Persistence of a diffusing field: from the heat kernel to a twisted nematic cell

Conventions

A real field φ(x, t) fills unbounded d-dimensional space and obeys

∂φ/∂t = D∇²φ, with D > 0.  (1)

Its initial values are Gaussian white noise of zero mean, with ⟨φ(x, 0)φ(x′, 0)⟩ = Δ δ(x − x′). Angle brackets denote the average over these initial data; the evolution itself contains no noise.

The persistence p₀ is the probability that φ at a fixed point keeps its sign from a time t₁ > 0 to a later time t₂. The persistence exponent θ is defined by p₀ ∝ (t₂/t₁)^(−θ) for t₂/t₁ → ∞.

Integrals over T run from 0 to ∞ unless other limits are given. A tilde marks a Laplace transform, f̃(s) = ∫ f(T) e^(−sT) dT, a star marks a convolution, and a prime on a function marks its derivative.

Problem 1. A stationary process

Show that X = φ/√⟨φ²⟩ at a fixed point is a stationary Gaussian process in logarithmic time, and find its correlator.

Solution. The field is the convolution of the initial data with the heat kernel

G(x, t) = (4πDt)^(−d/2) exp(−|x|²/(4Dt)).

It is linear in those data and therefore Gaussian with zero mean. In the covariance, the delta function leaves a convolution of two kernels, whose times add:

⟨φ(x, t₁)φ(x′, t₂)⟩ = Δ G(x − x′, t₁ + t₂).  (2)

Set x = x′ and divide by the two standard deviations. Both Δ and D cancel, and the correlator of X is [4t₁t₂/(t₁ + t₂)²]^(d/4). With T = ln(t₂/t₁) we have (t₁ + t₂)/(2√(t₁t₂)) = cosh(T/2), so

C(T) = [sech(T/2)]^(d/2).  (3)

A Gaussian process of zero mean is fixed by its correlator, and (3) is unchanged by a shift of logarithmic time. Hence X is stationary in that time. The power law that defines θ becomes p₀(T) ∝ e^(−θT).

Problem 2. The sign correlator

Find A(T) = ⟨sgn X(0) sgn X(T)⟩.

Solution. Write C = cos α with 0 ≤ α ≤ π. The pair of values can be represented as X(0) = U and X(T) = U cos α + V sin α, where U and V are independent Gaussian variables of zero mean and unit variance. These are the projections of the vector (U, V) on two directions separated by the angle α.

The direction of (U, V) is uniformly distributed. The projections have opposite signs in two wedges, each of opening α, and thus with probability α/π. It follows that A = 1 − 2α/π, or

A(T) = (2/π) arcsin C(T).  (4)

Problem 3. The mean interval between zeros

Find the mean distance ⟨T⟩ in logarithmic time between successive zeros of X.

Solution. The heat kernel makes the paths smooth for t > 0. Rice's formula for a stationary Gaussian process with smooth paths gives the density of zeros as 1/⟨T⟩ = ⟨δ(X)|X′|⟩.

Since ⟨X²⟩ is constant, X and X′ are uncorrelated, and being jointly Gaussian they are independent. The expansion C = 1 − dT²/16 + … gives ⟨X′²⟩ = −C″(0) = d/8. The probability density of X at zero is 1/√(2π), and ⟨|X′|⟩ = √(2/π) √(d/8). Their product is (1/π)√(d/8), so

⟨T⟩ = π √(8/d).  (5)

With probability one X′ does not vanish at a zero, so each zero is a change of sign.

Problem 4. Independent intervals

The independent interval approximation treats the intervals between successive zeros as independent variables with a common density P(T), while keeping (4) and (5). Within this approximation, express P̃(s) through Ã(s).

Solution. Let Q(T) be the probability that an interval is longer than T, so that Q̃ = (1 − P̃)/s. Start at an arbitrary origin. Zeros occur at the rate 1/⟨T⟩, and a zero at T is the first after the origin if the interval before it is longer than T. The waiting time for the first zero therefore has the density Q/⟨T⟩. This gives p₀′ = −Q/⟨T⟩ with p₀(0) = 1, and hence

p₀″ = P/⟨T⟩,  p̃₀ = 1/s − (1 − P̃)/(⟨T⟩s²).  (6)

Let pₙ(T) be the probability of n ≥ 1 zeros in a window of length T. Such a window consists of the waiting time, n − 1 complete intervals and an unfinished interval. The transform of this convolution is

p̃ₙ = (Q̃/⟨T⟩) P̃^(n−1) Q̃ = (1 − P̃)² P̃^(n−1)/(⟨T⟩s²).

Each zero reverses the sign, so A = Σ (−1)ⁿ pₙ, summed over n ≥ 0. For s > 0 we have P̃ < 1, and the geometric series gives

Ã = 1/s − [(1 − P̃) + (1 − P̃)²/(1 + P̃)]/(⟨T⟩s²)
  = 1/s − 2(1 − P̃)/[⟨T⟩s²(1 + P̃)].

Now define

F(s) = 1 + (⟨T⟩/2) s [1 − sÃ(s)].  (7)

The expression for Ã says that F = 1 + (1 − P̃)/(1 + P̃) = 2/(1 + P̃). Solving for P̃ gives

P̃(s) = [2 − F(s)]/F(s).  (8)

Problem 5. The interval density is positive

Show that (8), with the correlator (4), is the transform of a probability density.

Solution. Introduce b(T) = −(⟨T⟩/2)A′(T). From (3) follows C′ = −(d/4) tanh(T/2) C, and with (4) and (5)

b(T) = √(d/2) tanh(T/2)/√([cosh(T/2)]^d − 1).  (9)

In terms of y = cosh²(T/2) this reads

b² = (d/2)/g(y),  g(y) = (y^(1+d/2) − y)/(y − 1).

The function g is the slope of the chord, from 1 to y, of the strictly convex function y^(1+d/2) − y. It therefore increases from its limit g(1) = d/2. So b falls monotonically from b(0) = 1, and by (9) it decays in proportion to e^(−dT/4) at large T. Consequently w = −b′ is positive for T > 0, has unit integral and has the same exponential decay.

Because A(0) = 1, integration by parts gives (⟨T⟩/2)(1 − sÃ) = b̃. A second integration by parts gives w̃ = 1 − s b̃. Thus, for Re s > −d/4,

F(s) = 1 + s b̃(s) = 2 − w̃(s).  (10)

Equation (8) becomes P̃ = w̃/(2 − w̃). Expanding in powers of w̃/2 and inverting term by term yields

P = w/2 + (w∗w)/4 + (w∗w∗w)/8 + …  (11)

Each convolution is a probability density, and the positive weights add up to 1. Hence P is a probability density.

Problem 6. The leading pole

Locate the pole of P̃ with the largest real part, and derive the form of p₀ at large T.

Solution. Poles of (8) are zeros of F, where w̃ = 2. On the negative real axis, w̃(−θ) = ∫ w e^(θT) dT rises monotonically from 1 at θ = 0 and diverges as θ → d/4. There is thus a single root in 0 < θ < d/4. By (10) it satisfies

θ ∫ b(T) e^(θT) dT = 1.  (12)

For Re s > −θ we have |w̃(s)| ≤ w̃(Re s) < 2. For s = −θ + iω with real ω ≠ 0, the phase of the integrand varies with T, so again |w̃| < 2. The pole at s = −θ is therefore the leading one. It is simple, because

F′(−θ) = ∫ T w e^(θT) dT = 1/θ + θ ∫ T b e^(θT) dT > 0.

To return to the time domain, put ρ = w e^(θT)/2. This is a probability density with mean F′(−θ)/2, and (11) becomes e^(θT)P = ρ + ρ∗ρ + ρ∗ρ∗ρ + …. The renewal density theorem states that this sum tends to the reciprocal of the mean if ρ is bounded, vanishes at infinity and has a finite mean. These conditions hold here, so P ≃ [2/F′(−θ)] e^(−θT). Integrating p₀″ = P/⟨T⟩ twice from infinity gives

p₀ ≃ K e^(−θT) = K (t₂/t₁)^(−θ),  K = 2/[⟨T⟩θ²F′(−θ)].  (13)

The root of (12) is thus the persistence exponent in the independent interval approximation.

Problem 7. The exponents

Evaluate θ and K for d = 1, 2 and 3.

Solution. With u = sech(T/2), equation (9) simplifies to

d = 1:  b = √[u(1 + u)/2]
d = 2:  b = u
d = 3:  b = √[3u³(1 + u)/(2(1 + u + u²))]

Numerical quadrature and solution of (12), followed by (13), give:

d | ⟨T⟩ | θ | K
1 | 8.886 | 0.1203 | 0.993
2 | 6.283 | 0.1862 | 1.022
3 | 5.130 | 0.2358 | 1.031

For d = 2 the transform has a closed form. Integrating the series sech(T/2) = 2 Σ (−1)ⁿ e^(−(n+1/2)T), with n ≥ 0, term by term gives

b̃(s) = 2 Σ (−1)ⁿ/(s + n + 1/2) = ψ(s/2 + 3/4) − ψ(s/2 + 1/4),

where ψ is the digamma function. Condition (12) is then

θ [ψ(3/4 − θ/2) − ψ(1/4 − θ/2)] = 1,

and its root reproduces θ = 0.1862.

Problem 8. Twist domains as a diffusing field

In a model nematic cell, two plates force the director to make a quarter turn across the gap, either left-handed or right-handed. Take the two senses to have equal energy. For domains wider than the gap, treat the cell as an unbounded plane and the walls between domains as lines. Let each wall move along its unit normal ν with velocity v = −Γ∇·ν, where Γ is a positive constant, so that a circular domain shrinks. Reduce this model to (1) and find the domain size.

Solution. Introduce a smooth field φ whose sign is the sense of twist. The walls are its zero lines, and ν = ∇φ/|∇φ|. Following a wall gives ∂φ/∂t + v|∇φ| = 0. With summation over repeated indices,

∂φ/∂t = Γ|∇φ| ∇·ν = Γ(∇²φ − νᵢνⱼ ∂ᵢ∂ⱼφ).

We add two premises. The first is the Ohta–Jasnow–Kawasaki closure: this equation is imposed throughout the plane, with νᵢνⱼ replaced by its isotropic average δᵢⱼ/2. The second is that φ starts as Gaussian white noise of zero mean, so that neither twist is favoured. The result is (1) with d = 2 and D = Γ/2.

Define the domain size L as the reciprocal of the mean wall length per unit area, 1/L = ⟨δ(φ)|∇φ|⟩. By (2), the equal-time covariance at separation r is ⟨φ²⟩ exp(−r²/(8Dt)). Differentiating it at r = 0 shows that φ and the two components of ∇φ at one point are independent, and that each component has variance σ² = ⟨φ²⟩/(4Dt). Then ⟨|∇φ|⟩ = σ√(π/2) and ⟨δ(φ)⟩ = 1/√(2π⟨φ²⟩), so

L = 4√(Dt) = √(8Γt).  (14)

Problem 9. The area that no wall has crossed

Give the model cell an assumed gap of 5 µm and an assumed Γ = 50 µm²/s. Observation starts at t₁ = 2 s. For t₂ = 20, 200 and 2000 s, find the mean fraction of the area that has the same twist at t₁ and t₂, and the mean fraction that has kept its twist throughout.

Solution. By (14), L(t₁) = 28.3 µm. This is 5.7 times the gap, and L grows afterwards, so the premise of domains wider than the gap is met.

The statistics are invariant under translation, so a probability at one point equals a mean area fraction. The fraction with the same twist at both times is (1 + A)/2, with C = sech(T/2) in (4). The fraction that has kept its twist is p₀, which we evaluate from the asymptotic form (13) with d = 2. By (5), walls cross a given point T/(2π) times on average.

t₂ (s) | L (µm) | mean crossings | (1 + A)/2 | K(t₂/t₁)^(−θ)
20 | 89.4 | 0.366 | 0.695 | 0.665
200 | 283 | 0.733 | 0.563 | 0.433
2000 | 894 | 1.099 | 0.520 | 0.282

Two bounds follow without the independent interval approximation. The probability of at least one crossing cannot exceed the mean number of crossings, and an uncrossed point has the same twist at both times. Hence 1 − T/(2π) ≤ p₀ ≤ (1 + A)/2, and all three entries of the last column lie within these bounds. The difference (1 + A)/2 − p₀ is the area fraction crossed a nonzero even number of times. At late times (1 + A)/2 tends to 1/2, while p₀ tends to zero.

The two bounds on p₀ are plotted against t₂ together with the asymptotic form (13), for d = 2 and t₁ = 2 s. Close to t₁ the bounds nearly coincide, and the asymptotic form, which starts at K = 1.022, lies slightly above both. Later it runs between them and keeps falling, while the fraction with the same twist at both times levels off at 1/2.

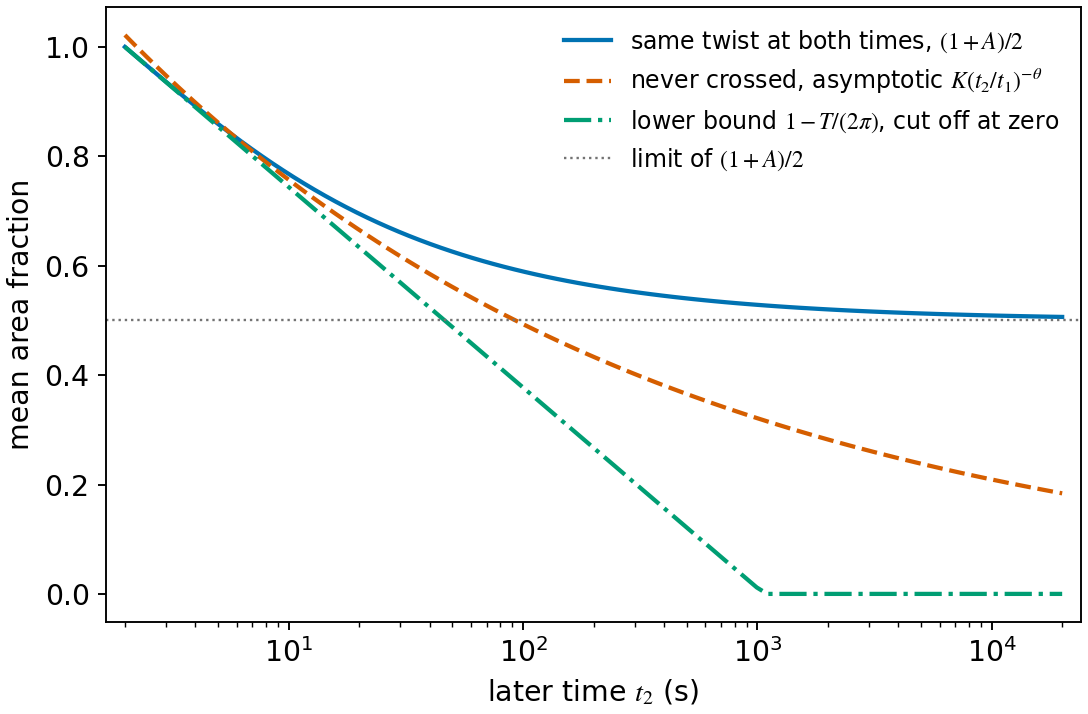

For curvature-driven walls with the isotropic closure, white-noise initial data and independent intervals, the uncrossed fraction of the model cell at large t₂/t₁ is therefore

p₀ ≃ 1.022 (t₂/t₁)^(−0.1862) = 1.022 [L(t₂)/L(t₁)]^(−0.3724).

The assumed Γ sets the domain size but cancels from this law. In the asymptotic regime, halving the uncrossed area takes a factor 2^(1/θ) = 41.4 in time, during which the domains grow by a factor 2^(1/(2θ)) = 6.43.